\section*{Proton insertion into a $\mathrm{WO_3}$ channel: two-cell model}

\subsection*{Problem}

A transistor channel of length $L$, width $W$ and thickness $d$ takes up protons from its gate electrolyte according to
\begin{equation}
\mathrm{WO_3}+x\,\mathrm{H^+}+x\,e^-\rightarrow \mathrm{H}_x\mathrm{WO_3}.
\end{equation}
The electrons enter through the source and drain contacts. The model rests on these premises:
\begin{itemize}
\item All gate charge crosses into the channel as protons, and each proton brings one mobile electron, which neutralises it locally.
\item The electron mobility $\mu>0$ is constant. Channel dimensions are fixed, and the contacts have no resistance.
\item The conductance is read at small voltage, with the protons at rest.
\end{itemize}
The channel is divided at mid-length into two cells, source half (1) and drain half (2), each uniform inside. Let $Q_1$ and $Q_2$ be the magnitudes of the mobile-electron charge in the cells, and $Q=Q_1+Q_2$. Before insertion $Q_1=Q_2=Q_0/2$, with $Q_0>0$. The magnitude of the inserted gate charge is $\Delta Q>0$.

Data: $L=10$ µm, $W=5$ µm, $d=50$ nm, $\Delta Q=400$ pC. The mobility $\mu=0.5$ cm$^2$/(V s) and the initial mobile charge $Q_0=100$ pC are assumed, so the conductances below belong to the model channel.

\begin{enumerate}
\item[(a)] Find the conductance $G$ of the two-cell channel. (4 points)
\item[(b)] Find $\Delta G$ when both cells receive equal charge. (4 points)
\item[(c)] Repeat the calculation for a channel of the same length with width 20 µm and thickness 100 nm. (3 points)
\item[(d)] Find $\Delta G$ when a fraction $p$ of the inserted charge enters cell 1, and evaluate it for $p=0.75$. (5 points)
\item[(e)] Derive the law for a continuous channel and compare. (4 points)
\end{enumerate}

\subsection*{Solution}

\paragraph{(a) Two cells in series.}
Cell $i$ has volume $WdL/2$, so its conductivity is
\begin{equation}
\sigma_i=\frac{\mu Q_i}{WdL/2}.
\end{equation}
Its length is $L/2$ and its cross-section is $Wd$. Its conductance is therefore
\begin{equation}
g_i=\frac{\sigma_i Wd}{L/2}=\frac{4\mu Q_i}{L^2}.
\end{equation}
The cross-section has cancelled: at fixed charge, a larger area dilutes the electrons by the same factor by which it widens the current path.

Let $\varphi$ be the electrochemical potential of the electrons divided by $-e$. With this choice the current vanishes when $\varphi$ is constant, even if the cells hold different charges. Set $\varphi=V$ at the source, $\varphi=0$ at the drain and $\varphi=\varphi_m$ at the middle. Current conservation gives
\begin{equation}
g_1(V-\varphi_m)=g_2\varphi_m
\quad\Rightarrow\quad
\varphi_m=\frac{g_1}{g_1+g_2}\,V .
\end{equation}
The current is $g_2\varphi_m$, and division by $V$ yields
\begin{equation}
G=\frac{g_1g_2}{g_1+g_2}=\frac{4\mu}{L^2}\,\frac{Q_1Q_2}{Q_1+Q_2}.
\end{equation}

\paragraph{(b) Equal insertion.}
For $Q_1=Q_2=Q/2$ the last fraction equals $Q/4$, so $G=\mu Q/L^2$. Insertion raises $Q$ from $Q_0$ to $Q_0+\Delta Q$, hence
\begin{equation}
\boxed{\Delta G=\frac{\mu\,\Delta Q}{L^2}}
\end{equation}
The initial charge drops out. Extraction of the same magnitude, equally from both cells and with $\Delta Q\le Q$, gives $\Delta G=-\mu\Delta Q/L^2$.

Numerically, each cell conductance rises from 100 µS to 500 µS. The channel conductance rises from 50 µS to 250 µS, so $\Delta G=200$ µS. Direct use of the boxed law gives 200 µS.

\paragraph{(c) Another cross-section.}
The inserted proton density is $\Delta n=\Delta Q/(eWdL)$, the conductivity change is $\Delta\sigma=e\mu\Delta n$, and $\Delta G=\Delta\sigma\,Wd/L$. For the two channels this gives:

\begin{center}
\begin{tabular}{lcc}
\hline
 & Channel A & Channel B\\
\hline
Width (µm) & 5 & 20\\
Thickness (nm) & 50 & 100\\
$\Delta n$ (nm$^{-3}$) & 0.999 & 0.125\\
$\Delta\sigma$ (S/cm) & 80 & 10\\
$\Delta G$ (µS) & 200 & 200\\
\hline
\end{tabular}
\end{center}

Density and conductivity change with the cross-section, whereas $\Delta G$ does not.

\paragraph{(d) Unequal insertion.}
The final charges are
\begin{equation}
Q_1=\frac{Q_0}{2}+p\,\Delta Q,\qquad
Q_2=\frac{Q_0}{2}+(1-p)\,\Delta Q .
\end{equation}
Their difference is $Q_1-Q_2=(2p-1)\Delta Q$. The identity $4Q_1Q_2=(Q_1+Q_2)^2-(Q_1-Q_2)^2$ turns the result of (a) into
\begin{equation}
G=\frac{\mu}{L^2}\left[Q_0+\Delta Q-\frac{(2p-1)^2\Delta Q^2}{Q_0+\Delta Q}\right].
\end{equation}
Subtraction of the initial value $\mu Q_0/L^2$ leaves
\begin{equation}
\Delta G=\frac{\mu\,\Delta Q}{L^2}\left[1-(2p-1)^2\frac{\Delta Q}{Q_0+\Delta Q}\right].
\end{equation}
For $p=0.75$ the cells end with 350 pC and 150 pC. Their conductances are 700 µS and 300 µS, and the midpoint lies at $\varphi_m=0.700\,V$. The series conductance is 210 µS, so $\Delta G=160$ µS. This is 0.800 times the value in (b), although the gate charge is the same.

Two consequences follow from the bracket. For finite $\Delta Q$ it equals 1 if and only if $p=1/2$; any other division lowers $\Delta G$. For $\Delta Q\to0$ at fixed $Q_0$ it tends to 1 for every $p$, so the initial slope is
\begin{equation}
\left.\frac{dG}{d(\Delta Q)}\right|_{\Delta Q=0}=\frac{\mu}{L^2}.
\end{equation}

How much conductance does an unequal division cost as more charge is inserted? The plot shows $\Delta G$ against $\Delta Q$ for $p=1/2$, $p=0.75$ and $p=1$, with $Q_0=100$ pC, $\mu=0.5$ cm$^2$/(V s) and $L=10$ µm held fixed. All three curves leave the origin with the same slope, but only the one for equal insertion stays straight; the others fall increasingly below it, and the curve for $p=1$ lies lowest.

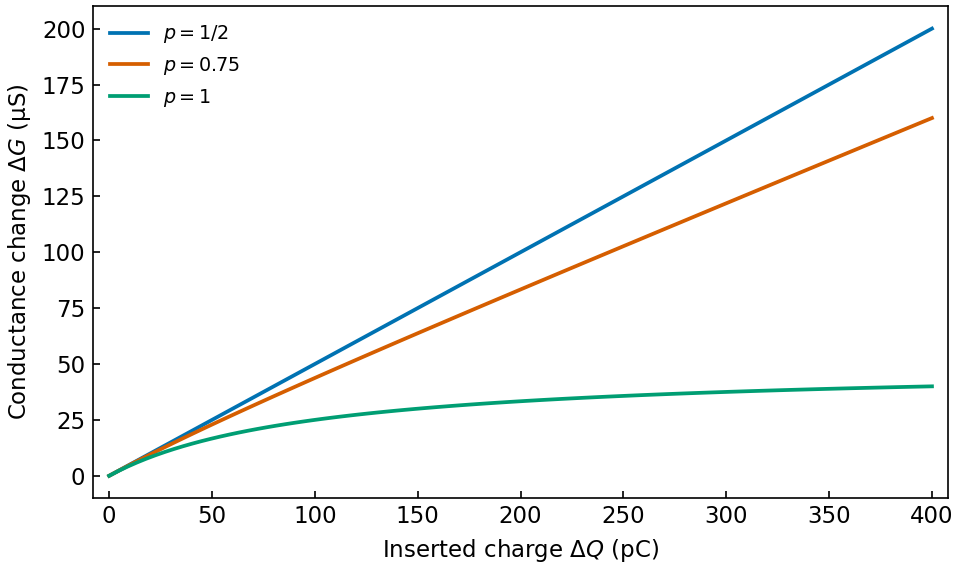

\paragraph{(e) Continuous channel.}
Let the magnitude of the mobile charge density be $\rho(y,z)$, uniform along the current direction $x$ but arbitrary across the width and thickness. The conductivity is $\sigma=\mu\rho(y,z)$. The potential $\varphi=V(1-x/L)$ meets both contact conditions. Its current density,
\begin{equation}
j_x=\mu\rho(y,z)\,\frac{V}{L},\qquad j_y=j_z=0,
\end{equation}
has zero divergence and no component through the insulating side faces, so it is the steady solution. The mobile charge is $Q=L\int\!\!\int\rho\,dy\,dz$. Integration of $j_x$ over the cross-section therefore gives
\begin{equation}
G=\frac{\mu}{L}\int\!\!\int\rho\,dy\,dz=\frac{\mu Q}{L^2}.
\end{equation}
If the channel is uniform along $x$ before and after insertion, the difference is again
\begin{equation}
\Delta G=\frac{\mu\,\Delta Q}{L^2}.
\end{equation}

The two-cell result in (b) agrees with this law exactly, for every $\Delta Q$. The continuous derivation adds that the protons may be distributed in any way over depth and width. Part (d) shows why uniformity along the length is a premise for finite insertion: the emptier half carries the same current as the fuller half, and its added resistance outweighs the resistance saved in the fuller one.